# Orbital gradient of the open-shell Li atom: response to a change

## Question

The orbitals of Li $1s^22s$, in the high-spin state $S=M_S=1/2$, have been made stationary. What gradient appears, and how far does the core orbital relax, if we

1. raise the nuclear charge $Z$ by $\delta Z$,
2. strengthen the electron repulsion by a factor $1+\delta\lambda$,
3. add a trap $\omega^2r^2/2$,
4. remove the unpaired electron,
5. add a second electron to the open orbital?

## Gradient from the BCH expansion

Premises: atomic units, a fixed nucleus, no relativistic terms, real orthonormal orbitals and a real normalised state $|0\rangle$. With $E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma}$, $e_{pqst}=E_{pq}E_{st}-\delta_{qs}E_{pt}$ and $g_{pqst}=(pq|st)$ in chemists' notation,

$$H=\sum_{pq}h_{pq}E_{pq}+\tfrac12\sum_{pqst}g_{pqst}e_{pqst},\qquad h=-\tfrac12\nabla^2-Z/r .$$

Rotate the state to $e^{-K}|0\rangle$, with $K=\sum_{p>q}\kappa_{pq}(E_{pq}-E_{qp})$. The Baker–Campbell–Hausdorff (BCH) expansion gives

$$E(\kappa)=\langle0|H+[K,H]+\tfrac12[K,[K,H]]+\dots|0\rangle ,$$

so the gradient at $\kappa=0$ is $G_{pq}=\langle[E_{pq}-E_{qp},H]\rangle$.

Write $D_{pq}=\langle E_{pq}\rangle$ and $d_{pqst}=\langle e_{pqst}\rangle$. Since $[a_{q\sigma},H]=\sum_s h_{qs}a_{s\sigma}+\sum_{stu}g_{qstu}E_{tu}a_{s\sigma}$,

$$F_{pq}\equiv\sum_\sigma\langle a^\dagger_{p\sigma}[a_{q\sigma},H]\rangle=\sum_sD_{ps}h_{qs}+\sum_{stu}d_{pstu}\,g_{qstu}.$$

The product rule and Hermitian conjugation give $\langle[E_{pq},H]\rangle=F_{pq}-F_{qp}$. Hence

$$G_{pq}=2(F_{pq}-F_{qp}).$$

Stationarity means that $F$ is symmetric. Equivalently $\langle0|H(E_{pq}-E_{qp})|0\rangle=0$, the **generalised Brillouin theorem**.

For a determinant with occupations $n_{p\sigma}$ and $n_p=\sum_\sigma n_{p\sigma}$, $d$ factorises into Coulomb and exchange parts. Then $F_{pq}=\sum_\sigma n_{p\sigma}f^\sigma_{qp}$, and

$$G_{pq}=2\sum_\sigma(n_{p\sigma}-n_{q\sigma})f^\sigma_{pq},\qquad f^\sigma_{pq}=h_{pq}+\sum_t(n_tg_{pqtt}-n_{t\sigma}g_{pttq}).$$

For a closed shell, with $i$ occupied and $a$ empty, $G_{ai}=-4f_{ai}$. For Li, with core orbital $c$ and open orbital $o$ of spin $\alpha$,

$$G\equiv G_{oc}=-2f^\beta_{oc}=-2(h_{oc}+g_{occc}+g_{ocoo}).$$

## Model

Take two normalised radial $s$ functions, $\chi_1\propto e^{-\zeta_1r}$ and $\chi_2\propto re^{-\zeta_2r}$, with assumed, fixed exponents $\zeta_1$ = 2.7 and $\zeta_2$ = 0.65, and $Z$ = 3. All results below are this model's.

There is one angle, $\kappa=\kappa_{oc}$, and $c\to c\cos\kappa-o\sin\kappa$. The two $\alpha$ electrons fill the basis, so the rotation leaves their determinant unchanged. The $\beta$ electron therefore sees a fixed operator $M=h+J_c+J_o$, where $J_p$ is the Coulomb potential of one electron in $p$:

$$E(\kappa)=E(0)-M_{oc}\sin2\kappa+\Delta\sin^2\kappa,\qquad \Delta=M_{oo}-M_{cc}.$$

Here $M_{oc}=f^\beta_{oc}$, so stationary orbitals diagonalise $M$. The lower eigenvector is $c$:

- $c$ = 0.997 $\chi_1$ + 0.0182 $\chi_2$
- $o$ = −0.187 $\chi_1$ + 1.01 $\chi_2$
- $\Delta$ = 2.17 hartree

A change $M\to M+W$ gives $G=-2W_{oc}$. With the unperturbed curvature $E''=2\Delta$, the first-order angle is $\kappa_1=-G/E''=W_{oc}/\Delta$.

## Prediction by reasoning

The ratio $\chi_2/\chi_1$ rises monotonically from zero to infinity. With the coefficients above, $o/c$ rises from a value between $-1$ and $0$ to a value above $1$. Thus $co$ and $o^2-c^2$ each change sign once, from negative to positive.

Orthogonality then makes $A(r)=\int_r^\infty co\,r'^2dr'$ positive for $r>0$, with $A(0)=0$. For the radial potentials $w$ used here, integration by parts gives

$$w_{oc}=\int_0^\infty w'(r)A(r)\,dr .$$

**Sign.** A potential that rises outward has $w_{oc}>0$, so $G<0$ and $\kappa_1>0$. The core contracts, since $\delta\langle r^2\rangle_c=-2\kappa_1(r^2)_{oc}$ to first order and $(r^2)_{oc}>0$.

**Size.** Define $b=-(1/r)_{oc}=\int_0^\infty A\,r^{-2}dr>0$. Gauss's law gives $J_p'=-Q_p/r^2$, where $Q_p(r)$ is the fraction of orbital $p$'s density inside $r$. Hence $(J_p)_{oc}=-b\bar Q_p$, where $\bar Q_p$ is the mean of $Q_p$ with weight $A/r^2$. The single sign change of $o^2-c^2$ implies $0<\bar Q_o<\bar Q_c<1$.

1. **Nuclear charge.** $W=-\delta Z/r$, so $G=-2b\,\delta Z$. The core contracts.
2. **Repulsion.** $W=\delta\lambda(J_c+J_o)$, so $G=2b(\bar Q_c+\bar Q_o)\delta\lambda$. The core expands. For $\delta\lambda=\delta Z$, $|G|$ is less than twice that of change 1.
3. **Trap.** $G=-\omega^2(r^2)_{oc}$. The core contracts, with $\kappa_1\propto\omega^2$.
4. **Removal.** Li⁺ is a closed shell, so $G=-4(h_{oc}+g_{occc})$. Stationarity of the neutral atom turns this into $G=4g_{ocoo}=-4b\bar Q_o$. The core contracts.
5. **Addition.** Both orbitals are full, so $G=0$ and the rotation is redundant.

## Calculation

The radial integrals give $b$ = 0.309, $(r^2)_{oc}$ = 0.550, $\bar Q_c$ = 0.454 and $\bar Q_o$ = 0.0154.

Let $\kappa_*$ be the zero of $dE/d\kappa$ nearest the origin after the change. For changes 1–3,

$$\tan2\kappa_*=\frac{2W_{oc}}{\Delta+W_{oo}-W_{cc}}.$$

For Li⁺, the energy is $2h_{cc}+g_{cccc}$ evaluated with the rotated core orbital. Its $\kappa_1$ uses its own curvature at $\kappa=0$,

$$E''=4(h_{oo}-h_{cc}+g_{ccoo}+2g_{coco}-g_{cccc}),$$

which is 9.21 hartree.

| Change | $G$ (hartree) | $\kappa_1$ (mrad) | $\kappa_*$ (mrad) |
|---|---|---|---|
| $\delta Z$ = 0.1 | −0.0618 | 14.2 | 12.9 |
| $\delta\lambda$ = 0.1 | 0.0290 | −6.69 | −7.17 |
| $\omega$ = 0.1 | −0.00550 | 1.27 | 1.22 |
| Li⁺ | −0.0190 | 2.07 | 2.07 |
| Li⁻ | 0 | redundant | redundant |

The signs are as predicted. Changes 1 and 3 have $W_{oo}>W_{cc}$, which stiffens the rotation, and $|\kappa_*|<|\kappa_1|$. Change 2 softens it, and $|\kappa_*|>|\kappa_1|$.

Both curves of $\kappa_*$ bend below their straight tangents $\kappa_1$ as the change grows, so first order overestimates the core's contraction (positive angle) under added nuclear charge and underestimates its expansion (negative angle) under stronger repulsion. The angles are plotted against $\delta Z$ for change 1 and $\delta\lambda$ for change 2, each applied alone to the atom with $Z$ = 3, at fixed $\zeta_1$ = 2.7 and $\zeta_2$ = 0.65.

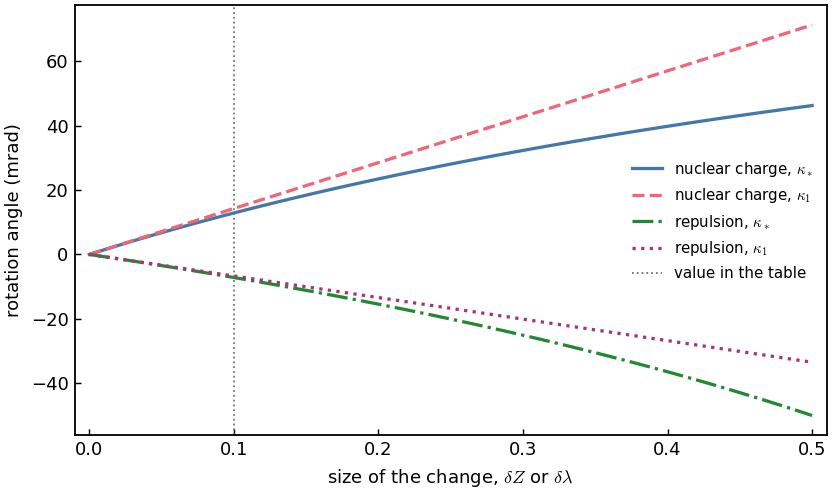

Removing the unpaired electron produces the same gradient as raising the nuclear charge by $2\bar Q_o$ = 0.0308. Changes 1 and 2 cancel in $G$ when $\delta Z/\delta\lambda=\bar Q_c+\bar Q_o$ = 0.470. Along that line the original orbitals still satisfy the generalised Brillouin theorem.